Electron-recoil tail of trion luminescence

A negative trion is a bound state of two electrons and one hole. When one electron recombines with the hole, the other electron remains and carries the momentum of the trion. Its kinetic energy exceeds that of the trion, and the excess is taken from the photon, so a moving trion emits below the photon energy of a trion at rest. This page derives the resulting line shape and evaluates it for a model of the negative trion in a MoSe₂ monolayer between 15 and 100 K.

1. Premises and conventions

Vectors lie in the plane of the layer. Wave vectors are K for the trion and k for the remaining electron.

(a) Both electrons have effective mass m_e and the hole has m_h, with parabolic bands. Define
M_X = m_e + m_h (exciton mass),
M_T = 2m_e + m_h = M_X + m_e (trion mass).

(b) The forces depend on the separations of the particles, and the layer is free of disorder. The centre-of-mass motion therefore separates from the internal motion.

(c) Electron 1 has the valley and spin that allow recombination with the hole. Electron 2 does not.

(d) The trion is in its internal ground state, taken to have zero orbital angular momentum.

(e) The in-plane wave vector of the photon is set to zero, and no phonon takes part.

(f) The final electron state is empty. The interband matrix element and the density of photon modes are constants across the tail.

(g) The trions follow a Boltzmann distribution at temperature T.

The spectrum I counts photons per unit photon energy. E_T0 is the energy of a trion at rest, measured from the state with no hole and one electron at the conduction-band minimum. It is thus the photon energy for K = 0. The recoil energy is Δ = E_T0 − ℏω.

2. Photon energy of a moving trion

The initial energy is E_T0 + ℏ²K²/(2M_T). By (e) the photon removes no in-plane momentum, so k = K and the final electron has energy ℏ²K²/(2m_e). Energy conservation gives

ℏω = E_T0 + ℏ²K²/(2M_T) − ℏ²K²/(2m_e).

Since 1/m_e − 1/M_T = (M_T − m_e)/(m_e M_T) = M_X/(m_e M_T), this becomes

ℏω = E_T0 − (M_X/m_e) ℏ²K²/(2M_T).   (1)

The recoil energy is therefore the kinetic energy of the trion multiplied by M_X/m_e.

3. The form factor

Let r₁ and r₂ be the positions of the electrons relative to the hole. In a layer of area A the trion wave function is

Ψ = A^(−1/2) exp(iK·R) Φ(r₁, r₂),

where R is the centre of mass. Recombination requires electron 1 and the hole to be at the same point ρ, so r₁ = 0. Electron 2 is then at ρ + r, with r = r₂, and

R = [(m_e + m_h)ρ + m_e(ρ + r)]/M_T = ρ + (m_e/M_T) r.

The final electron has the wave function A^(−1/2) exp[ik·(ρ + r)]. With d for the interband matrix element, the emission amplitude is

(d/A) ∫d²ρ ∫d²r exp(iK·R) Φ(0, r) exp[−ik·(ρ + r)].

The integral over ρ gives A if k = K and zero otherwise. The phase that remains is

(m_e/M_T) K·r − K·r = −(M_X/M_T) K·r.

The amplitude is therefore d·F(p), with

F(p) = ∫d²r Φ(0, r) exp(−ip·r),   p = (M_X/M_T) K.   (2)

The argument of the form factor is p, the wave vector of the electron relative to the exciton, and not K itself. By (d), Φ(0, r) depends on r = |r|, so F depends on p = |p|.

With the reduced mass μ = m_e M_X/M_T of electron and exciton, equations (1) and (2) give

Δ = (M_X/m_e) ℏ²K²/(2M_T) = ℏ²p²/(2μ).   (3)

Each recoil energy thus selects one value of p.

4. Thermal average

The normalised Boltzmann distribution in two dimensions is

P(K) d²K = [ℏ²/(2πM_T kT)] exp[−ℏ²K²/(2M_T kT)] d²K,

where k in the product kT is Boltzmann's constant. Fermi's golden rule gives the spectrum

I = C ∫d²K P(K) |F(p)|² δ(E_T0 − ℏω − (M_X/m_e) ℏ²K²/(2M_T)),

with C constant by (f). To carry out the integral, take the recoil energy as the variable. From (1),

K² = 2M_T m_e Δ/(ℏ²M_X),
d²K → π d(K²) = [2πM_T m_e/(ℏ²M_X)] dΔ.

The factor in front of dΔ does not depend on Δ, because the trion density of states is constant in two dimensions. The exponent becomes −(m_e/M_X)Δ/kT. Hence, for Δ ≥ 0,

I(Δ) = (C/W) |F(p)|² exp(−Δ/W),   W = (M_X/m_e) kT,   (4)

with p = √(2μΔ)/ℏ, and I = 0 for Δ < 0. This is the recoil tail: a Boltzmann factor exp[−(m_e/M_X)(E_T0 − ℏω)/kT] times the squared form factor. Because W = (1 + m_h/m_e) kT, the thermal factor falls more slowly than exp(−Δ/kT).

5. A model form factor

Assume that the remaining electron has the amplitude Φ(0, r) = Φ₀ exp(−r/b), with a length b. The angular integral in (2) gives 2πJ₀(pr), where J₀ is the Bessel function. The radial integral follows from the Laplace transform

∫₀^∞ exp(−sr) J₀(pr) dr = (s² + p²)^(−1/2).

Applying −d/ds to both sides gives

∫₀^∞ r exp(−sr) J₀(pr) dr = s (s² + p²)^(−3/2).

With s = 1/b,

F(p) = 2πΦ₀b²/(1 + p²b²)^(3/2).

By (3), p²b² = Δ/E_b, where E_b = ℏ²/(2μb²). The spectrum relative to its value at the edge Δ = 0 is

I(Δ)/I(0) = exp(−Δ/W) (1 + Δ/E_b)^(−3).   (5)

6. What the slope says about temperature

The logarithmic slope of (5) is

−d ln I/dΔ = 1/W + 3/(E_b + Δ).

Suppose the tail is read as a pure thermal exponential. The slope is then equated to m_e/(M_X kT_app), which defines an apparent temperature:

1/T_app = 1/T + 3kM_X/[m_e(E_b + Δ)].   (6)

The second term is positive, so T_app lies below T. It approaches T as Δ → ∞. At the edge, (6) reduces to

1/T_app = 1/T + 1/T_c,   T_c = m_e E_b/(3kM_X).   (7)

When T = T_c, the thermal factor and the form factor contribute equally to the edge slope, and T_app = T/2. For T → ∞, the edge value of T_app tends to T_c.

7. Numerical illustration: a model MoSe₂ trion

The parameters are assumed: m_e = 0.5 m₀ and m_h = 0.6 m₀, where m₀ is the free-electron mass, and b = 2 nm. The results below belong to this model.

The mass ratio is M_X/m_e = 2.20, and the reduced mass is μ = 0.344 m₀. The form factor has the energy scale E_b = 27.7 meV, which gives T_c = 48.7 K.

For each temperature, the list gives the thermal scale W, the apparent temperature at the edge from (7), and the share S of photons emitted more than Δ₀ = 10 meV below the edge. The share is the integral of (5) from Δ₀ to ∞ divided by the integral from 0 to ∞.

T = 15 K:   W = 2.84 meV,   T_app = 11.5 K,   S = 0.0125
T = 50 K:   W = 9.48 meV,   T_app = 24.7 K,   S = 0.156
T = 100 K:   W = 19.0 meV,   T_app = 32.8 K,   S = 0.277

At 15 K the temperature is below T_c, so the thermal factor makes the larger contribution to the edge slope. At 100 K it is above T_c, and the form factor makes the larger contribution. The share S grows with temperature across the list.

Without the form factor, the share at 100 K would be exp(−Δ₀/W) = 0.590, which is larger than the S listed. In this model, a trion gas at 100 K whose edge slope is read as purely thermal would be assigned 32.8 K. Equation (7) recovers the gas temperature from that reading through 1/T = 1/T_app − 1/T_c.

The full spectrum (5) is compared with its thermal factor alone and with the pure exponential that matches its edge slope, all at T = 100 K with m_e = 0.5 m₀, m_h = 0.6 m₀ and b = 2 nm. The form factor pulls the spectrum below the thermal factor from the edge onwards. Further into the tail the spectrum falls less steeply and rises above the exponential fixed at the edge, so the apparent temperature depends on where the slope is read.

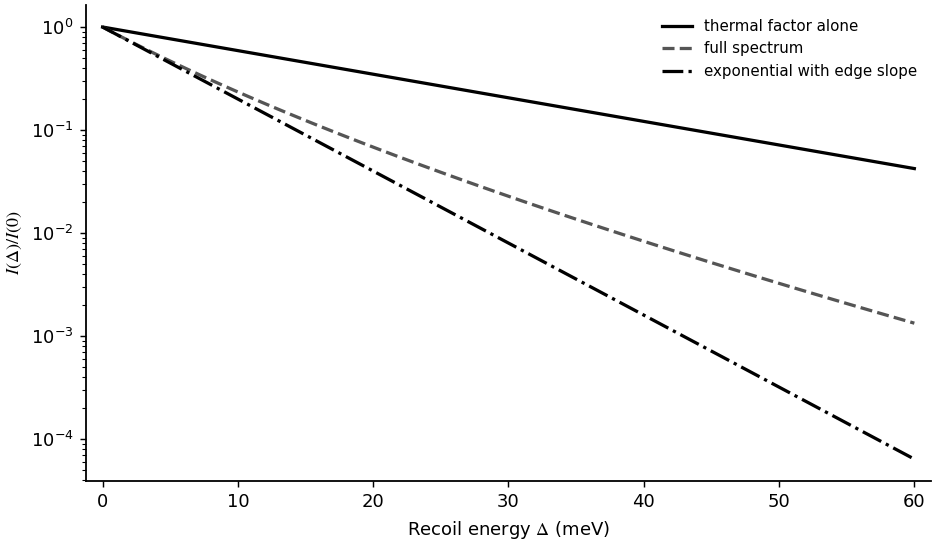

